# Dimer pressure in a two-zone ampoule

A sealed ampoule holds a condensed element X in a cold zone at temperature $T_c$ and a solid compound of X in a hot zone at $T_h$. The vapour consists of $\mathrm{X_2}$ and $\mathrm{X_4}$. With $P$ the total vapour pressure set by the source and $K$ the constant of $\mathrm{X_4 \rightleftharpoons 2\,X_2}$ at $T_h$, the dimer pressure in the hot zone is

$$p_2=\frac K2\left[\sqrt{1+\frac{4P}{K}}-1\right].$$

The comments below take this statement phrase by phrase. They use these premises:

1. The vapour is an ideal mixture of $\mathrm{X_2}$ and $\mathrm{X_4}$. The pressures of all other gas species are set to zero.
2. Each zone has one temperature, and the reaction is at equilibrium within each zone.
3. The gas is a continuum. Inertia, gravity, viscous drag and thermal creep along the walls are left out of its momentum balance.
4. Condensed X remains in the cold zone and forms nowhere else.
5. The chemical potentials of condensed phases do not depend on pressure.
6. The state is steady, and the compound takes up or releases no net amount of X.

## Comment 1, on "the source fixes $P$"

Let $\mu_c$ be the chemical potential of condensed X per mole of atoms at $T_c$. Equilibrium between source and adjoining vapour requires

$$\mu_2=2\mu_c,\qquad \mu_4=4\mu_c .$$

In an ideal gas at given temperature, $\mu_i$ determines $p_i$. Both partial pressures at the source, $p_{2,c}$ and $p_{4,c}$, are therefore functions of $T_c$, and so is their sum

$$P=p_{2,c}+p_{4,c}.$$

This $P$ counts both species. If the tetramer saturation pressure $p_{4,c}$ is the known quantity, the dimer has to be added. With $K_c$ the reaction constant at $T_c$,

$$P=p_{4,c}+\sqrt{K_c\,p_{4,c}} .$$

## Comment 2, on "the same $P$ in the hot zone"

Let $x$ run along the ampoule. With the terms named in premise 3 left out, the momentum balance of the gas reduces to

$$\frac{dP}{dx}=0 .$$

The total pressure is thus common to both zones. When tetramers dissociate in the hot zone, the number of molecules rises and gas is pushed towards the source. There the excess condenses until the pressure is $P$ again.

The partial pressures are not common to both zones. If they were, the quotient $p_2^2/p_4$ would have the same value at $T_c$ and $T_h$. Equilibrium in each zone would then require $K(T_c)=K(T_h)$, which contradicts a reaction constant that differs between the two temperatures.

The difference in composition drives diffusion even in the steady state. Let $J_2$ and $J_4$ be the molar flows towards the hot zone. By premise 6 no net atoms pass, so

$$2J_2+4J_4=0\quad\Longrightarrow\quad J_2=-2J_4 .$$

For each tetramer that enters the hot zone, two dimers leave it. The atom flow vanishes while the separate molecular flows need not.

## Comment 3, on "the constant $K$"

For an ideal gas,

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},$$

where $p^\circ$ is the standard pressure. Consider a parcel of hot gas at fixed $T_h$ and $P$ that would contain one mole of $\mathrm{X_4}$ if nothing were dissociated. When a fraction $\alpha$ has dissociated,

$$n_4=1-\alpha,\qquad n_2=2\alpha,\qquad n_2+n_4=1+\alpha .$$

At fixed temperature and pressure $dG=\mu_2\,dn_2+\mu_4\,dn_4$. With $\Delta G^\circ=2\mu_2^\circ-\mu_4^\circ$ this gives, per mole of reaction,

$$\frac{dG}{d\alpha}=2\mu_2-\mu_4=\Delta G^\circ+RT_h\ln\frac{p_2^2}{p_4\,p^\circ}.$$

Setting the derivative to zero gives the law of mass action in the convention used here:

$$K\equiv\frac{p_2^2}{p_4}=p^\circ\exp\left(-\frac{\Delta G^\circ}{RT_h}\right).$$

$K$ has the dimension of a pressure, which makes $4P/K$ a pure number. The dimensionless constant is $K/p^\circ$. If the reaction is written as $\tfrac12\mathrm{X_4\rightleftharpoons X_2}$, its constant is $K'=p_2/\sqrt{p_4}$, and $K=K'^2$ must be inserted.

## Comment 4, on "solving the quadratic"

The hot zone obeys two conditions:

$$p_2+p_4=P,\qquad p_2^2=Kp_4 .$$

Eliminating $p_4$ gives

$$p_2^2+Kp_2-KP=0,$$

with the roots

$$p_2=\frac{-K\pm\sqrt{K^2+4KP}}{2}.$$

The product of the roots is $-KP<0$, so one root is positive and one negative. A pressure needs the positive root, hence the plus sign. Taking $K$ out of the square root gives the stated result.

The tetramer pressure must be positive as well. Call the left side of the quadratic $f(p_2)$. Then $f(0)=-KP<0$ and $f(P)=P^2>0$, so the positive root lies between $0$ and $P$. Therefore $p_4=P-p_2>0$.

## Comment 5, on "the square root"

The square root has a direct meaning. The mole fractions from comment 3 give

$$p_2=\frac{2\alpha}{1+\alpha}P,\qquad p_4=\frac{1-\alpha}{1+\alpha}P,$$

and therefore

$$K=\frac{p_2^2}{p_4}=\frac{4\alpha^2}{1-\alpha^2}P .$$

The right side rises from zero to infinity as $\alpha$ goes from 0 to 1. The derivative $dG/d\alpha$ thus changes sign once, from negative to positive, and the equilibrium is the one minimum of $G$. Solving for $\alpha$ gives

$$\alpha=\frac{1}{\sqrt{1+4P/K}} .$$

The square root in the result is the reciprocal of the degree of dissociation. Inserting $\alpha$ into the expression for $p_2$ yields the second form

$$p_2=\frac{2P}{1+\sqrt{1+4P/K}} .$$

It equals the first form, as multiplying that form above and below by $\sqrt{1+4P/K}+1$ shows. The second form contains no difference of nearly equal numbers when $P\ll K$.

## Comment 6, on "total pressure, not atom count"

A different constraint gives a different formula. Suppose a closed hot volume has no source and contains atoms that, as undissociated $\mathrm{X_4}$ at $T_h$, would exert the pressure $P$. Two dimers replace one tetramer, so atom conservation reads

$$p_4+\tfrac12p_2=P .$$

Together with $p_2^2=Kp_4$ this gives

$$p_2^{\text{closed}}=\frac K4\left[\sqrt{1+\frac{16P}{K}}-1\right].$$

This value exceeds the dimer pressure in the two-zone ampoule. To see it, define $g(p)=p^2/K+p/2-P$, whose positive root is $p_2^{\text{closed}}$. At the two-zone value, $p_2^2/K=P-p_2$, so $g(p_2)=-p_2/2<0$. Since $g$ increases for positive $p$, its root lies higher. In the two-zone ampoule the source removes the surplus that the closed volume retains.

## Comment 7, on "weak and strong dissociation"

Since $p_4$ and $p_2$ are both positive, the two conditions of comment 4 give two bounds without further algebra:

$$p_2<P,\qquad p_2=\sqrt{K(P-p_2)}<\sqrt{KP}.$$

Each bound is approached in one limit:

$$\frac{p_2}{P}\to1\quad\left(\frac PK\to0\right),\qquad \frac{p_2}{\sqrt{KP}}\to1\quad\left(\frac PK\to\infty\right).$$

At low pressure the vapour becomes dimer. At high pressure it becomes tetramer, and the dimer pressure grows as the square root of the source pressure.

The dimer pressure $p_2/K$ is plotted against the source pressure $P/K$ together with the two bounds; in these units one curve holds for every $K$. The bounds cross at $P=K$, where the full result lies below both, at $p_2=$ 0.618 $K$. Away from the crossing it approaches the lower of the two bounds on either side.

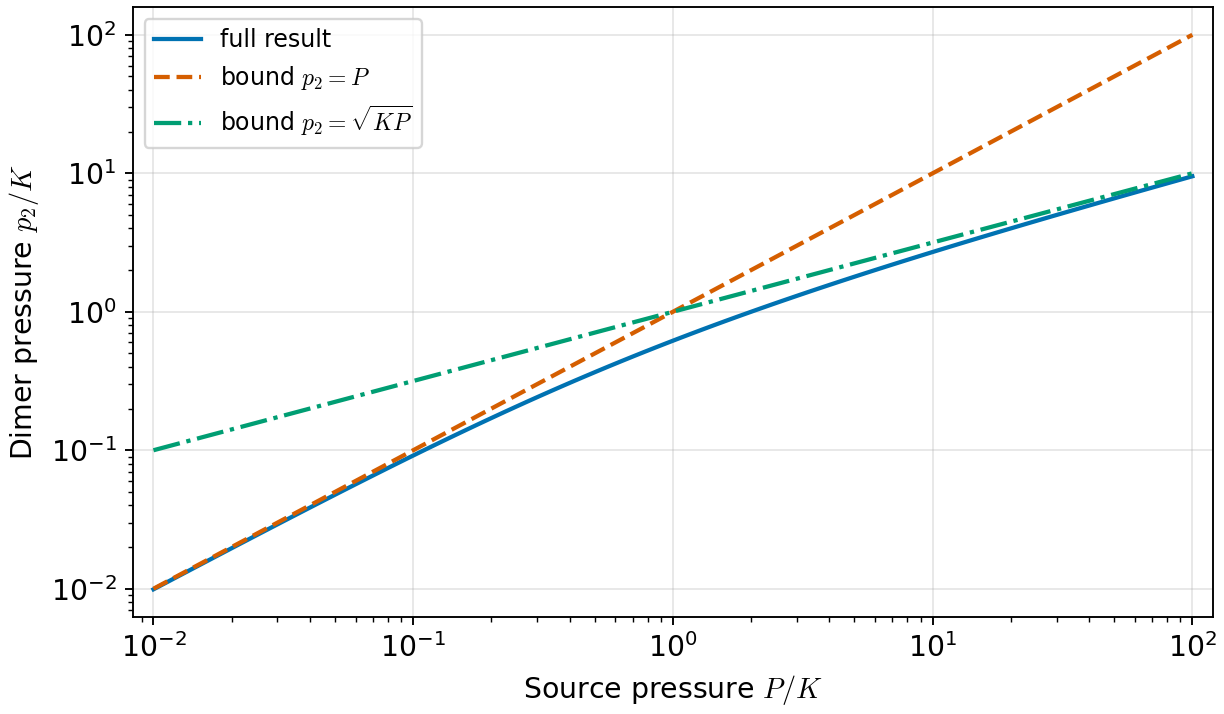

## Comment 8, on "how $p_2$ responds"

Differentiating the quadratic at fixed $K$ gives

$$(2p_2+K)\,dp_2=K\,dP .$$

The result itself says that $2p_2+K=K\sqrt{1+4P/K}=K/\alpha$. Hence $\partial p_2/\partial P=\alpha$. Multiplying by $P/p_2=(1+\alpha)/(2\alpha)$ gives the logarithmic response

$$\left(\frac{\partial\ln p_2}{\partial\ln P}\right)_K=\frac{1+\alpha}{2}.$$

If $P$ and $K$ are scaled by the same factor, $p_2$ scales by that factor too. By Euler's theorem for homogeneous functions, the two logarithmic responses add up to one:

$$\left(\frac{\partial\ln p_2}{\partial\ln K}\right)_P=\frac{1-\alpha}{2}.$$

This is positive, so $p_2$ rises with $K$ at fixed $P$.

Now take the reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ as independent of temperature. Then

$$K(T)=p^\circ\exp\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right),\qquad \frac{d\ln K}{dT}=\frac{\Delta H^\circ}{RT^2}.$$

With the source temperature held fixed, $P$ is fixed and

$$\left(\frac{\partial\ln p_2}{\partial T_h}\right)_{P}=\frac{1-\alpha}{2}\,\frac{\Delta H^\circ}{RT_h^2}.$$

The source temperature acts through $P$ and the hot-zone temperature through $K$.

## Comment 9, on "enough of the element"

Premise 4 requires a minimum charge of X. In a zone of gas volume $V$ at temperature $T$, the amount of atoms in the vapour is

$$\frac{(2p_2+4p_4)V}{RT}=\frac{(4P-2p_2)V}{RT}=\frac{4PV}{RT(1+\alpha)},$$

where the last step uses $p_2=2\alpha P/(1+\alpha)$. The derivation of $\alpha$ uses equilibrium and the total pressure $P$, both of which hold in the cold zone too. There $K_c$ replaces $K$. Neglecting the volume of the passage between the zones, the elemental charge must exceed

$$n_{\min}=\frac{4P}{R}\left[\frac{V_h}{T_h(1+\alpha_h)}+\frac{V_c}{T_c(1+\alpha_c)}\right]$$

moles of atoms. Any charge above this amount leaves condensed X in the cold zone and does not alter $P$.

## Comment 10, on "what the compound responds to"

Let X be phosphorus and the compound be GaP, treated as a solid of fixed composition. Its equilibrium with the vapour reads

$$\mu_{\mathrm{Ga}}+\tfrac12\mu_2=\mu_{\mathrm{GaP}} .$$

At fixed $T_h$ the right side is constant, so the gallium activity follows

$$a_{\mathrm{Ga}}\propto p_2^{-1/2}.$$

The tetramer gives the same answer. Since $p_4=p_2^2/K$, the relation can also be written $a_{\mathrm{Ga}}\propto p_4^{-1/4}$. The two species do not add separate effects, because at equilibrium they express one phosphorus potential.

Let $p^*$ be the dimer pressure at which GaP coexists with liquid gallium, the liquid being treated as pure. For $\mathrm{GaP(s)\to Ga(l)+\tfrac12P_2}$ the reaction Gibbs energy is

$$\Delta G=\tfrac12RT_h\ln\frac{p_2}{p^*}.$$

Decomposition is uphill when $p_2>p^*$. Solving the quadratic for $P$ turns this into a condition on the source:

$$P>p^*+\frac{(p^*)^2}{K}.$$

The second term is the tetramer pressure that accompanies $p^*$. Setting $P=p^*$ would leave the dimer pressure below the threshold.

## Numerical illustration: phosphorus source and GaP

The source is at 750 K and the GaP at 1250 K. The model assumes a total source pressure $P=$ 300 kPa, a reaction enthalpy $\Delta H^\circ=$ 225 kJ/mol and a reaction entropy $\Delta S^\circ=$ 155 J/(mol K), the last two independent of temperature. The standard pressure is $p^\circ=$ 100 kPa. All results below belong to this model.

First, the expression for $K(T)$ gives $K=$ 4.94 kPa in the hot zone. Then $4P/K=$ 243, and the square root is 15.6. Inserting both into the result,

$p_2=\tfrac12\,\times$ 4.94 kPa $\times$ (15.6 $-\,1$) $=$ 36.1 kPa.

| Quantity | Cold zone | Hot zone |
|---|---:|---:|
| $K$ in kPa | 2.67 × 10⁻⁶ | 4.94 |
| Degree of dissociation $\alpha$ | 4.71 × 10⁻⁵ | 0.0641 |
| Dimer pressure in kPa | 0.0283 | 36.1 |
| Tetramer pressure in kPa | 300 | 264 |

The total pressure is the same in both columns, while the dimer pressure is higher in the hot zone. Even there, the tetramer has the larger partial pressure.

At fixed source temperature, the hot-zone dimer pressure rises by 0.810 % per kelvin of hot-zone temperature. If the source pressure is doubled at fixed $T_h$, the dimer pressure is multiplied by 1.44 and the gallium activity of GaP by 0.833.

For gas volumes of 20 cm³ in the hot zone and 20 cm³ in the cold zone, and an atomic mass of 30.974 amu, the phosphorus charge must exceed 0.186 g. With condensed phosphorus thus retained at the source, the model ampoule holds the GaP under a dimer pressure of 36.1 kPa.